# Anisotropic XMLD of a cubic magnet: limits and scaling

## Premises

- Electric-dipole absorption, cubic class $m\bar3m$. The uniform magnetisation $\mathbf M$ alone breaks cubic and time-reversal symmetry.
- $\hat m=\mathbf M/M$, $\mu=M/M_0\le 1$, with $M_0$ a fixed reference.
- Linear polarisation $\hat e$ (real) gives $\sigma(\hat e)=\sum_{ij}e_i\sigma_{ij}e_j$, so the symmetric part of $\sigma_{ij}$ suffices. By Onsager reciprocity it is even in $\mathbf M$.

To second order, on cubic axes,
$$\sigma_{ii}=\sigma_0+a\left(\hat m_i^2-\tfrac13\right),\qquad \sigma_{ij}=b\,\hat m_i\hat m_j\ (i\ne j).$$
The isotropic $\mu^2$ term sits in $\sigma_0$; $a,b\propto\mu^2$ depend on photon energy.

## Two spectra

Take $\hat m=(\cos\phi,\sin\phi,0)$ and $\Delta=\sigma(\hat e\parallel\hat m)-\sigma(\hat e\perp\hat m,\text{ in plane})$. Then
$$\Delta=\cos2\phi\,(\sigma_{xx}-\sigma_{yy})+2\sin2\phi\,\sigma_{xy}.$$
Insert $\sigma_{xx}-\sigma_{yy}=a\cos2\phi$ and $\sigma_{xy}=\tfrac12 b\sin2\phi$:
$$\boxed{\Delta=a\cos^22\phi+b\sin^22\phi}$$
So $a=\Delta(0)$ and $b=\Delta(\pi/4)$. Spherical symmetry forces $a=b$. The converse fails at a single photon energy: cubic symmetry allows the two spectra to cross.

## Dimensional analysis

$\Delta,a,b$ share one dimension. For $a\neq0$, with $r=b/a$,
$$\Delta/a=F(\phi,r)=1+(r-1)\sin^22\phi .$$

## Regimes, $0\le\phi\le\pi/4$

**Angle**

- $\phi\to0$: $F=1+4(r-1)\phi^2+O(\phi^4)$.
- $\phi=\pi/4+\delta$, $\delta\to0$: $F=r+4(1-r)\delta^2+O(\delta^4)$.

**Ratio**

- $|r|\tan^22\phi\ll1$: $F=\cos^22\phi\,(1+r\tan^22\phi)$, the $a$ regime.
- $|r|\tan^22\phi\gg1$: $F=r\sin^22\phi\,(1+\cot^22\phi/r)$, the $b$ regime.
- $r\to1$: the angular variation vanishes linearly in $r-1$.

**Crossover.** The two terms have equal size at
$$\phi_c=\tfrac12\arctan|r|^{-1/2}.$$

- $|r|\gg1$: $\phi_c\simeq\tfrac12|r|^{-1/2}\left(1-\tfrac1{3|r|}\right)$.
- $|r|\ll1$: $\phi_c\simeq\tfrac\pi4-\tfrac12|r|^{1/2}\left(1-\tfrac{|r|}3\right)$.

For $r<0$ the terms cancel at $\phi_c$, and nearby $\Delta\simeq-4a\sqrt{|r|}\,(\phi-\phi_c)$.

**Magnetisation.** At fourth order, with $\hat m_z=0$, symmetry leaves $\sigma_{xx}-\sigma_{yy}\propto\mu^4(\hat m_x^4-\hat m_y^4)=\mu^4\cos2\phi$ and $\sigma_{xy}\propto\mu^4\hat m_x\hat m_y$. The boxed form survives, with
$$a=A_2\mu^2+A_4\mu^4,\qquad b=B_2\mu^2+B_4\mu^4,$$
$$r=\frac{B_2}{A_2}\left[1+\left(\frac{B_4}{B_2}-\frac{A_4}{A_2}\right)\mu^2+O(\mu^4)\right].$$
Within this truncation the quartic terms take over at $\mu_a=\sqrt{|A_2/A_4|}$ and $\mu_b=\sqrt{|B_2/B_4|}$. Far above $\mu_a$, $a=A_4\mu^4[1+A_2/(A_4\mu^2)]$; likewise for $b$.

## Numbers: model Co₂FeSi(001) film

Assumed coefficients at one photon energy, in percent of $\sigma_0(\mu=0)$: $A_2=0.6$, $A_4=0.06$, $B_2=-1.5$, $B_4=0.3$. The results belong to this model.

| $\mu$ | $\Delta(0)$ / % | $\Delta(\pi/8)$ / % | $\Delta(\pi/4)$ / % | $\phi_c$ / ° |
|---|---|---|---|---|
| 0.4 | 0.0975 | −0.0674 | −0.232 | 16.5 |
| 0.8 | 0.409 | −0.214 | −0.837 | 17.5 |

- As $\mu\to0$, $\phi_c\to16.2$°. The quartic terms lower $|r|$ and raise $\phi_c$.
- $\mu_a=3.16$ and $\mu_b=2.24$ exceed 1, so the quadratic terms dominate both spectra throughout $\mu\le1$.
- At $\mu=0.8$, a 1° rotation from $\phi_c$ towards [110] gives $\Delta\simeq-0.0408$ % by the linear law.

At which angle does the dichroism change sign, and how far does this angle move with the magnetisation? The plot shows $\Delta(\phi)$ from [100] to [110] for $\mu=0.4$ and $\mu=0.8$, with the model coefficients $A_2,A_4,B_2,B_4$ held fixed. Both curves fall from positive to negative values and cross zero at nearly the same angle, 16.5° and 17.5°, while the larger magnetisation gives the larger swing.

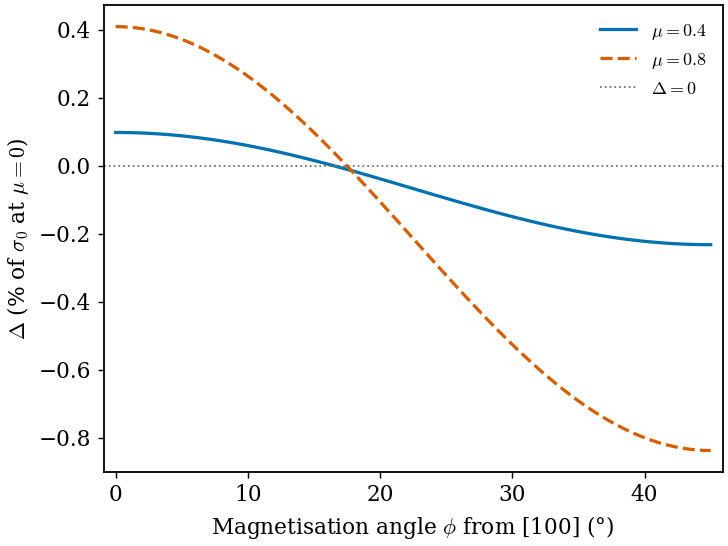

